\section*{Scale length with two gate dielectrics: a wrong attempt and its correction}

\paragraph{Problem.}
A germanium fin of width $t_s=8$~nm carries on each side a GeO$_2$ interlayer of thickness $t_1=0.6$~nm, then an HfO$_2$ film of thickness $t_2=2$~nm, then a metal gate. Germanium has the relative permittivity $\varepsilon_s=16.2$ (compiled value, Ioffe Institute). The values $\varepsilon_1=6$ for the interlayer and $\varepsilon_2=20$ for the film are assumed, so the numerical results belong to this model. Find the scale length.

\paragraph{Premises.}
The fin is an infinitely tall, symmetric double gate, with $x$ measured across it from the centre and $y$ along the channel. Each layer is uniform and isotropic, the gates are equipotentials at one voltage, mobile charge is omitted, and fixed charge is independent of $y$. The departure from the long-channel potential then obeys Laplace's equation in each layer and vanishes on the gates. Its even modes are $f(x)e^{\pm y/\lambda}$ with $f''=-f/\lambda^2$. The scale length is the largest $\lambda$.

Continuity of potential and normal displacement makes the column $u=(f,\ \varepsilon\lambda f')^{\mathsf T}$ continuous. In the fin $f=\cos(x/\lambda)$, so at its surface
\begin{equation}
u_s=\begin{pmatrix}\cos\theta\\ -\varepsilon_s\sin\theta\end{pmatrix},
\qquad \theta=\frac{t_s}{2\lambda}.
\end{equation}
Crossing layer $j$ outward multiplies $u$ by
\begin{equation}
M_j=\begin{pmatrix}c_j & s_j/\varepsilon_j\\ -\varepsilon_j s_j & c_j\end{pmatrix},
\qquad c_j=\cos\frac{t_j}{\lambda},\quad s_j=\sin\frac{t_j}{\lambda}.
\end{equation}
Write $T_j=\tan(t_j/\lambda)$ and $D=T_1/\varepsilon_1+T_2/\varepsilon_2$.

\paragraph{The attempt (wrong).}
``The interlayer comes first and the film second, so at the gate
\begin{equation}
u_g=M_1M_2\,u_s. \qquad\text{(wrong)}
\label{eq:slip}
\end{equation}
The first row of this product is $c_1c_2\,\bigl(1-(\varepsilon_2/\varepsilon_1)T_1T_2,\ D\bigr)$. Setting $f=0$ at the gate gives
\begin{equation}
\varepsilon_s\tan\theta=Y_{\mathrm w}
=\varepsilon_2\,\frac{\varepsilon_1-\varepsilon_2T_1T_2}{\varepsilon_1T_2+\varepsilon_2T_1}.
\qquad\text{(wrong)}
\label{eq:wrong}
\end{equation}
The largest root is $\lambda_{\mathrm w}=4.71$~nm.'' This answer is wrong.

\paragraph{The symptom.}
Since $t_1,t_2<t_s/2$, both $T_j$ are positive, finite and increasing on $0<\theta<\pi/2$. There $1/D$ falls and $T_1T_2/D$ rises, so any expression $(1-rT_1T_2)/D$ with constant $r>0$ falls from $+\infty$, while $\varepsilon_s\tan\theta$ rises from zero to $+\infty$. The two cross once, and this crossing gives the scale length.

Now let $\varepsilon_2\to\infty$. In the outer film $f\propto\sin[(x_g-x)/\lambda]$, where $x_g$ is the gate position. A finite displacement at its inner face, with $c_2\neq0$, forces the amplitude to zero. The film becomes an extension of the gate, and the condition must reduce to that of the interlayer alone, the vanishing of the first component of $M_1u_s$:
\begin{equation}
\varepsilon_s\tan\theta=\frac{\varepsilon_1}{T_1}.
\label{eq:limit}
\end{equation}
Its root is $\lambda_0=3.52$~nm.

Equation~\eqref{eq:wrong} fails this test. Its left side is positive at the root, which requires $\varepsilon_2T_1T_2<\varepsilon_1$. With $T_j>t_j/\lambda$ it follows that
\begin{equation}
\lambda_{\mathrm w}>\sqrt{\frac{\varepsilon_2}{\varepsilon_1}\,t_1t_2},
\end{equation}
which diverges with $\varepsilon_2$. For the trial value $\varepsilon_2=2000$ the attempt gives $20.2$~nm. It predicts a loss of gate control in the very limit that brings the gate potential up to the interlayer.

\paragraph{The faulty line.}
The fault is Eq.~\eqref{eq:slip}. A matrix acts on the column to its right, so the layer crossed first must stand rightmost. The product $M_1M_2$ describes HfO$_2$ on the germanium and GeO$_2$ against the gate.

\paragraph{The mended derivation.}
At the outer face of the interlayer the column is $M_1u_s$, and at the gate it is $u_g=M_2M_1u_s$. The first component must vanish:
\begin{equation}
\Bigl(c_1c_2-\frac{\varepsilon_1}{\varepsilon_2}s_1s_2\Bigr)\cos\theta
-\Bigl(\frac{s_1c_2}{\varepsilon_1}+\frac{c_1s_2}{\varepsilon_2}\Bigr)\varepsilon_s\sin\theta=0.
\end{equation}
Dividing by $c_1c_2\cos\theta$ and solving for $\varepsilon_s\tan\theta$ gives
\begin{equation}
\boxed{\;\varepsilon_s\tan\frac{t_s}{2\lambda}=Y
=\varepsilon_1\,\frac{\varepsilon_2-\varepsilon_1T_1T_2}{\varepsilon_1T_2+\varepsilon_2T_1}\;}
\label{eq:right}
\end{equation}
As $\varepsilon_2\to\infty$, $Y\to\varepsilon_1/T_1$, in agreement with Eq.~\eqref{eq:limit}. The trial value $\varepsilon_2=2000$ now gives $3.53$~nm, close to $\lambda_0$. For the stack of the problem the scale length is
\begin{equation}
\lambda=4.41\ \text{nm}.
\end{equation}

\paragraph{The size of the error.}
Subtracting the right sides of Eqs.~\eqref{eq:right} and \eqref{eq:wrong} gives
\begin{equation}
Y-Y_{\mathrm w}=\frac{(\varepsilon_2^2-\varepsilon_1^2)\,T_1T_2}{\varepsilon_1T_2+\varepsilon_2T_1}.
\end{equation}
The difference vanishes for $t_1=0$, for $t_2=0$ and for $\varepsilon_1=\varepsilon_2$, so these three checks miss the slip. So does the thin-layer limit $t_j\ll\lambda$: to leading order both sides of the comparison become $\lambda/(t_1/\varepsilon_1+t_2/\varepsilon_2)$, which contains the order-independent series capacitance.

For $\varepsilon_2>\varepsilon_1$ we have $Y>Y_{\mathrm w}$. The wrong curve therefore meets $\varepsilon_s\tan\theta$ at a smaller $\theta$, and the attempt overestimates the scale length. In the model fin the excess is
\begin{equation}
\lambda_{\mathrm w}-\lambda=0.31\ \text{nm},
\qquad
\frac{\lambda_{\mathrm w}-\lambda}{\lambda}=7.0\,\%.
\end{equation}
A gate length chosen as a fixed multiple of the scale length comes out too long by the same percentage.

Letting $\varepsilon_2\to\infty$ exposes the slip that the check $\varepsilon_2=\varepsilon_1$ misses, as the plot of both scale lengths against $\varepsilon_2$ shows for fixed $t_s=8$~nm, $t_1=0.6$~nm, $t_2=2$~nm, $\varepsilon_s=16.2$ and $\varepsilon_1=6$. The curves cross at $\varepsilon_2=\varepsilon_1$ and differ by only $7.0\,\%$ at the problem's value $\varepsilon_2=20$. Beyond it the correct $\lambda$ keeps falling toward $\lambda_0=3.52$~nm, whereas $\lambda_{\mathrm w}$ passes through a minimum and then grows without bound.

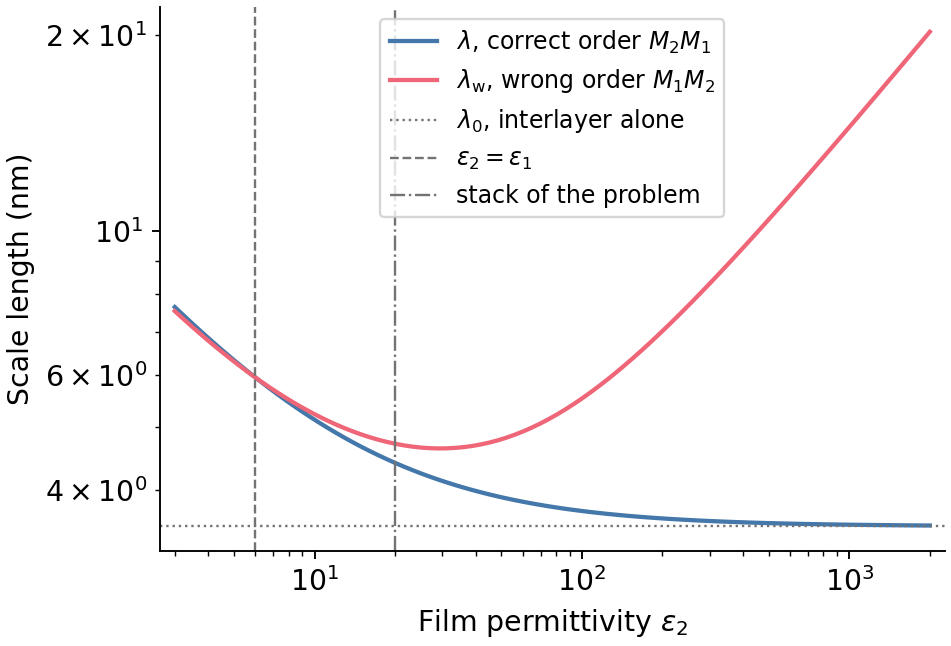

Between the drain end and the middle of a channel of length $L$, the leading mode decays by the factor $e^{-L/(2\lambda)}$. For $L=20$~nm this factor is $0.103$, whereas the attempt gives $0.120$, too large by $16\,\%$.